Grunewald relation between field-effect conductance and surface potential: two derivations

1. Model, conventions and statement

A polycrystalline silicon film of thickness t lies on a gate insulator of capacitance per area Ci. The depth x is counted from the insulator interface into the film. The electron charge is −q with q > 0, the temperature is T, and b = q/(kT). The potential ψ(x) is counted from its value in the undisturbed film, and the gate voltage U is counted from flat band. An n-channel is treated, so U ≥ 0 and ψ ≥ 0. The field F = −dψ/dx points into the film and is then positive. The subscript s marks values at x = 0, and εs is the permittivity of the film.

The premises are as follows.

(a) Grain-boundary states are averaged over volume. If the boundaries have D(E) states per area and energy, and s is the boundary area per volume, the film is assigned the density of states g(E) = s D(E) at every depth. All quantities then depend on x alone.

(b) Electrons are in equilibrium at each gate voltage, the drain voltage tends to zero, and holes are left out. Free electrons follow Boltzmann statistics, n = n0 exp(bψ), where n0 is the flat-band density. With the Fermi function f, the excess of free plus trapped electrons over flat band is

N(ψ) = n0 [exp(bψ) − 1] + ∫ g(E) [f(E − qψ) − f(E)] dE.

Since f decreases with energy, N increases with ψ. Also N(0) = 0 and N′(0) > 0. N is taken to be continuously differentiable.

(c) The mobility is the same at all depths and gate voltages. The conductance is therefore the flat-band conductance G0 times the mean of exp(bψ) over the film.

(d) The disturbance dies out inside the film: both the field and the potential ψ have fallen to zero before the back surface is reached. The integral of exp(bψ) − 1 over the film may then be extended to infinite depth.

(e) The charge at the insulator interface does not change with gate voltage. Gauss's law at the interface reads εs Fs = Ci v, where v = U − ψs is the part of the gate voltage that drops across the insulator.

(f) U is much larger than ψs throughout the sweep from flat band, so v may be replaced by U.

Poisson's equation and the conductance are then

(1) d²ψ/dx² = (q/εs) N(ψ),

(2) G = G0 + (G0/t) ∫₀^∞ [exp(bψ) − 1] dx.

At large depth (1) becomes linear with the positive coefficient (q/εs) N′(0). Its decaying solution is exponential, and the integral in (2) converges.

For v > 0 the potential stays positive at all finite depths. If it crossed zero with a negative slope, N would be negative beyond the crossing, the slope would become still more negative, and ψ could not return to zero. If it touched zero with zero slope, uniqueness of the solution of (1) would make it vanish everywhere. Hence N > 0 at all finite depths, F falls steadily from Fs towards zero, and F > 0.

The result to be derived has two parts:

(3) exp(bψs) − bψs − 1 = [b t Ci/(εs G0)] [U G(U) − ∫₀^U G(U′) dU′],

(4) N(ψs) = [εs/(2q)] d(Fs²)/dψs, with Fs = Ci U/εs.

The left side of (3) has the derivative b [exp(bψs) − 1], which is positive for ψs > 0. Each value of the right side therefore belongs to one surface potential ψs ≥ 0. Equation (3) turns a measured curve G(U) into ψs(U), and (4) turns ψs(U) into the electron density. Both derivations are carried out with v, and U is put in its place at the end.

2. First derivation: response to a small gate step

Let the insulator voltage rise from v to v + δv, and let the potential change from ψ(x) to ψ(x) + η(x). To first order, (1) gives

(5) d²η/dx² = (q/εs) N′(ψ) η.

A second solution of this linear equation is already known. Differentiating (1) with respect to x gives

(6) d²ψ′/dx² = (q/εs) N′(ψ) ψ′,

where ψ′ = dψ/dx. The functions η and ψ′ thus obey the same equation, and both vanish with their derivatives at large depth. Their Wronskian is

w = η ψ″ − η′ ψ′.

Its derivative is η ψ‴ − η″ ψ′, because the two terms η′ψ″ cancel. By (5) and (6) this derivative is zero. So w is constant, and its value at large depth is zero. Since ψ′ does not vanish at finite depth,

d(η/ψ′)/dx = (η′ψ′ − ηψ″)/ψ′² = −w/ψ′² = 0.

The ratio η/ψ′ keeps its interface value, and the response has the form

(7) η(x) = δψs ψ′(x)/ψ′(0).

The change of conductance follows from (2):

δG = (G0/t) ∫₀^∞ b exp(bψ) η dx.

With (7) the integrand becomes a total derivative:

δG = (G0/t) [δψs/ψ′(0)] ∫₀^∞ (d/dx) exp(bψ) dx
= (G0/t) [δψs/ψ′(0)] [1 − exp(bψs)].

Since ψ′(0) = −Fs, this is

(8) δG = (G0/t) [exp(bψs) − 1] δψs/Fs.

Now Fs = Ci v/εs is inserted, and the equation is multiplied by v:

(9) v dG = [εs G0/(t Ci)] [exp(bψs) − 1] dψs.

Both sides are summed over the sweep from flat band, where v = 0 and ψs = 0. The right side gives

[εs G0/(t Ci)] [exp(bψs) − bψs − 1]/b.

The left side is integrated by parts:

∫ v dG = v G(v) − ∫₀^v G(v′) dv′.

The boundary term at flat band vanishes because v = 0 there. Equating the two sides and multiplying by b t Ci/(εs G0) gives

(10) exp(bψs) − bψs − 1 = [b t Ci/(εs G0)] [v G(v) − ∫₀^v G(v′) dv′].

With premise (f), v becomes U, and (10) becomes (3).

The same response yields the density. The surface field changes by δFs = −η′(0). Differentiating (7) and using (1) at x = 0,

δFs = −δψs ψ″(0)/ψ′(0) = (q/εs) N(ψs) δψs/Fs.

Hence Fs dFs/dψs = (q/εs) N(ψs). The left side is half the derivative of Fs², which proves (4).

3. Second derivation: one profile at one gate voltage, cut into layers

This route keeps the gate voltage fixed and reads the whole earlier sweep from the depth profile of a single state. Define

Φ(ψ) = exp(bψ) − bψ − 1.

Along the profile, dΦ/dx = b [exp(bψ) − 1] ψ′ = −b [exp(bψ) − 1] F. Since Φ vanishes at large depth, integration over x gives

(11) Φ(ψs) = b ∫₀^∞ [exp(bψ) − 1] F dx.

The left side of the desired relation is thus the excess conduction of each layer, weighted by the field in that layer.

Next, the film is cut in thought at depth X. The part beyond the cut is again a half-space of the same material. Its surface potential is ψ(X), its surface field is F(X), and it obeys (1). It is to be shown that this part has the profile that the whole film takes at the smaller insulator voltage

(12) u(X) = εs F(X)/Ci.

For this, a given surface field must fix the decaying profile. Let ψ1 and ψ2 be two decaying solutions of (1) with the same surface field, and let D = ψ1 − ψ2. Then D′ = 0 at the surface, and D vanishes at large depth. Integration by parts gives

∫ D D″ dx = −∫ D′² dx ≤ 0.

By (1), however, D D″ = (q/εs) [N(ψ1) − N(ψ2)] (ψ1 − ψ2) ≥ 0, because N increases. Both integrals are therefore zero, D is constant, and that constant is zero. The profile is fixed by its surface field, as claimed.

The excess conduction beyond the cut is consequently that of the film at insulator voltage u(X):

(13) ∫_X^∞ [exp(bψ) − 1] dx = (t/G0) [G(u(X)) − G0].

Subtracting (13) from its value at X = 0, where u = v, gives the part in front of the cut:

(14) ∫₀^X [exp(bψ) − 1] dx = (t/G0) [G(v) − G(u(X))].

The field in (11) is now written as a sum over voltage steps:

F(x) = (Ci/εs) u(x) = (Ci/εs) ∫₀^v θ(u(x) − v′) dv′,

where θ is 1 for a positive argument and 0 for a negative one. The function u(x) falls steadily from v to zero. For each v′ between these values there is one depth X(v′) with u(X) = v′, and θ selects the layers in front of it. All factors are non-negative, so Tonelli's theorem permits the order of integration to be exchanged:

Φ(ψs) = (b Ci/εs) ∫₀^v { ∫₀^X(v′) [exp(bψ) − 1] dx } dv′,

where X(v′) is the upper limit of the inner integral. By (14) the inner integral is (t/G0) [G(v) − G(v′)]. Therefore

Φ(ψs) = [b t Ci/(εs G0)] ∫₀^v [G(v) − G(v′)] dv′
= [b t Ci/(εs G0)] [v G(v) − ∫₀^v G(v′) dv′].

This is (10), and replacing v by U gives (3). The bracket is the area between the conductance curve and the horizontal line through its end point.

The density follows from a thin layer of thickness dx. Gauss's law gives εs dF = −q N dx, and the potential changes by dψ = −F dx. Division gives F dF/dψ = q N/εs inside the profile. Each cut reproduces the surface of the film at a smaller gate voltage, so F as a function of ψ within one profile is the function Fs(ψs) of the sweep. Equation (4) follows.

4. The density from the slope of the curve

With Fs = Ci U/εs, equation (4) reads N = [Ci²/(q εs)] U dU/dψs. Equation (9), with U for v, gives

U dU/dψs = [εs G0/(t Ci)] [exp(bψs) − 1]/(dG/dU).

Insertion yields

(15) N(ψs) = [Ci G0/(q t)] [exp(bψs) − 1]/(dG/dU).

The trapped part is nt = N − n0 [exp(bψs) − 1]. Differentiating the integral in premise (b) gives

(1/q) dnt/dψs = ∫ g(E) [−f′(E − qψs)] dE.

The weight −f′ has unit area and is centred at the energy qψs above the flat-band Fermi level. The derivative of the trapped density is thus the volume-averaged density of grain-boundary states around that energy, smoothed by the thermal weight.

5. Error from replacing v by U

Let r be the largest value of ψs/v in the sweep, and let p be the surface potential obtained from (3) with the full gate voltage U = v + ψs. Integration by parts turns the bracket in (3) into ∫ U dG, and that in (10) into ∫ v dG. Equation (8) shows that G rises with ψs. Since v ≤ U ≤ (1 + r) v,

Φ(ψs) ≤ Φ(p) ≤ (1 + r) Φ(ψs).

The logarithmic slope of Φ is b [exp(bψ) − 1]/Φ. Its numerator, without the factor b, exceeds Φ by bψ, so the slope is at least b. Hence

(16) 0 ≤ p − ψs ≤ (kT/q) ln(1 + r).

6. A film with a closed solution

Consider a model film with the assumed total density N(ψ) = N1 sinh(bψ/2). Define

λ = √[2εs/(q b N1)], F0 = 4/(bλ), v0 = εs F0/Ci, y = bψs/4.

The field Fs = F0 sinh y vanishes at flat band and satisfies (4): the right side of (4) is [εs F0² b/(8q)] sinh(2y), and its prefactor equals N1. The insulator voltage is v = v0 sinh y. Equation (8) becomes

dG = (λ G0/t) [(exp(4y) − 1)/sinh y] dy = (2λ G0/t) [exp(3y) + exp(y)] dy,

and integration from flat band gives

(17) G/G0 = 1 + (2λ/t) [exp(3y)/3 + exp(y) − 4/3].

As a check of (10), the product v dG contains sinh y [exp(3y) + exp(y)] = [exp(4y) − 1]/2. Its integral gives

∫ v dG = (v0 λ G0/t) [(exp(4y) − 1)/4 − y].

Multiplication by b t Ci/(εs G0), with b Ci v0 λ/εs = 4, returns exp(4y) − 4y − 1. This is Φ(ψs), since 4y = bψs.

For numbers, take T = 300 K and t = 100 nm. The relative permittivity is 11.7, the compiled static value for silicon at 300 K (Ioffe Institute), here assigned to the film. The assumed parameters are Ci = 5 × 10⁻⁸ F/cm², N1 = 5 × 10¹⁷ cm⁻³ and n0 = 10¹³ cm⁻³. They give λ = 8.18 nm, v0 = 2.62 V and r = λCi/εs = 0.0395, because ψs/v = r y/sinh y ≤ r.

The curve is generated with the full gate voltage U = v0 sinh y + 4y/b. It is then evaluated by (3) and (15) as if U dropped entirely across the insulator. "Recovered" denotes this evaluation, and "set" denotes the value built into the model.

U (V) | G/G0 | ψs recovered (mV) | ψs set (mV) | N recovered (cm⁻³) | N set (cm⁻³)
5 | 4.82 | 143.12 | 142.33 | 4.10 × 10¹⁸ | 3.91 × 10¹⁸
10 | 26.0 | 210.41 | 209.79 | 1.50 × 10¹⁹ | 1.45 × 10¹⁹
20 | 192 | 281.27 | 280.84 | 5.84 × 10¹⁹ | 5.71 × 10¹⁹

The recovered potentials lie above the set ones by less than the bound (16), which is 1.00 mV. The recovered densities are also too large. In (15) the recovered potential raises the exponential, and dG/dU is smaller than dG/dv because U grows faster than v.

The gate voltage U is varied in the plot of the error p − ψs, the recovered minus the set surface potential, with T = 300 K, t = 100 nm, Ci = 5 × 10⁻⁸ F/cm², N1 = 5 × 10¹⁷ cm⁻³ and the relative permittivity 11.7 held fixed. The error grows from flat band, passes through a maximum below U = 5 V and then decreases. It stays below the bound (16), drawn as a horizontal line, over the whole range shown.

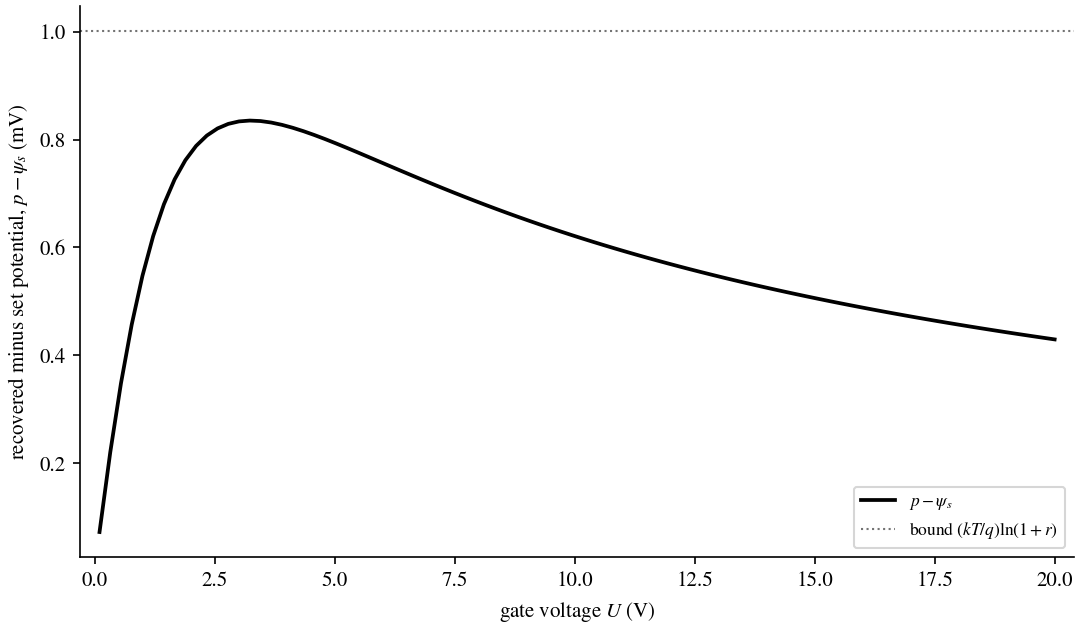

The free part of N is the fraction 2(n0/N1) exp(bψs/2), which grows with ψs. At the largest gate voltage in the table it is 0.0091 at the interface, so the trapped part is positive throughout the sweep.

Premise (d) can be checked from the profile. The equation dψ/dx = −F0 sinh(bψ/4) integrates to

tanh(bψ/8) = tanh(bψs/8) exp(−x/λ).

At the largest gate voltage, the half-space profile has the potential 8.8 × 10⁻⁷ V at depth t.

7. What each route assumes

Both routes use premises (a) to (e) to obtain (10), and premise (f) to pass from (10) to (3). They use these premises at different places.

Uniformity in depth. In the first route, ψ′ solves the linearised equation because N depends on x through ψ alone. An explicit dependence on depth would add the term (q/εs) ∂N/∂x to (6), and the Wronskian would no longer be constant. In the second route, uniformity makes the part beyond a cut equivalent to the film at a smaller gate voltage.

Vanishing potential at the back. In the first route, a zero field at x = t leaves the Wronskian w = η(t) (q/εs) N(ψ(t)). For a back potential that responds to the gate, this is zero if ψ(t) = 0 and non-zero if ψ(t) > 0. A vanishing back-surface field by itself therefore does not give (7). In the second route, a cut at X in a film with a non-zero back potential leaves a film of thickness t − X, whose conductance is not given by the measured curve of the film of thickness t.

Constant mobility and Boltzmann statistics. In the first route they give the integrand of δG the factor b exp(bψ), and so (8) the factor exp(bψs) − 1. In the second they make Φ, through (11), the field-weighted sum of the excess conduction.

Smoothness and monotonic behaviour. The first route needs the derivative N′(ψ) along the whole profile, since it linearises Poisson's equation. The second route does not linearise at finite ψ. It uses the increase of N with ψ to show that the surface field fixes the profile.

The sweep. The first route adds up small gate steps from flat band to U, with equilibrium at each step. The second route finds the states of the sweep as layers of the final profile, and equilibrium at each gate voltage enters when these layers are identified with the measured values G(v′).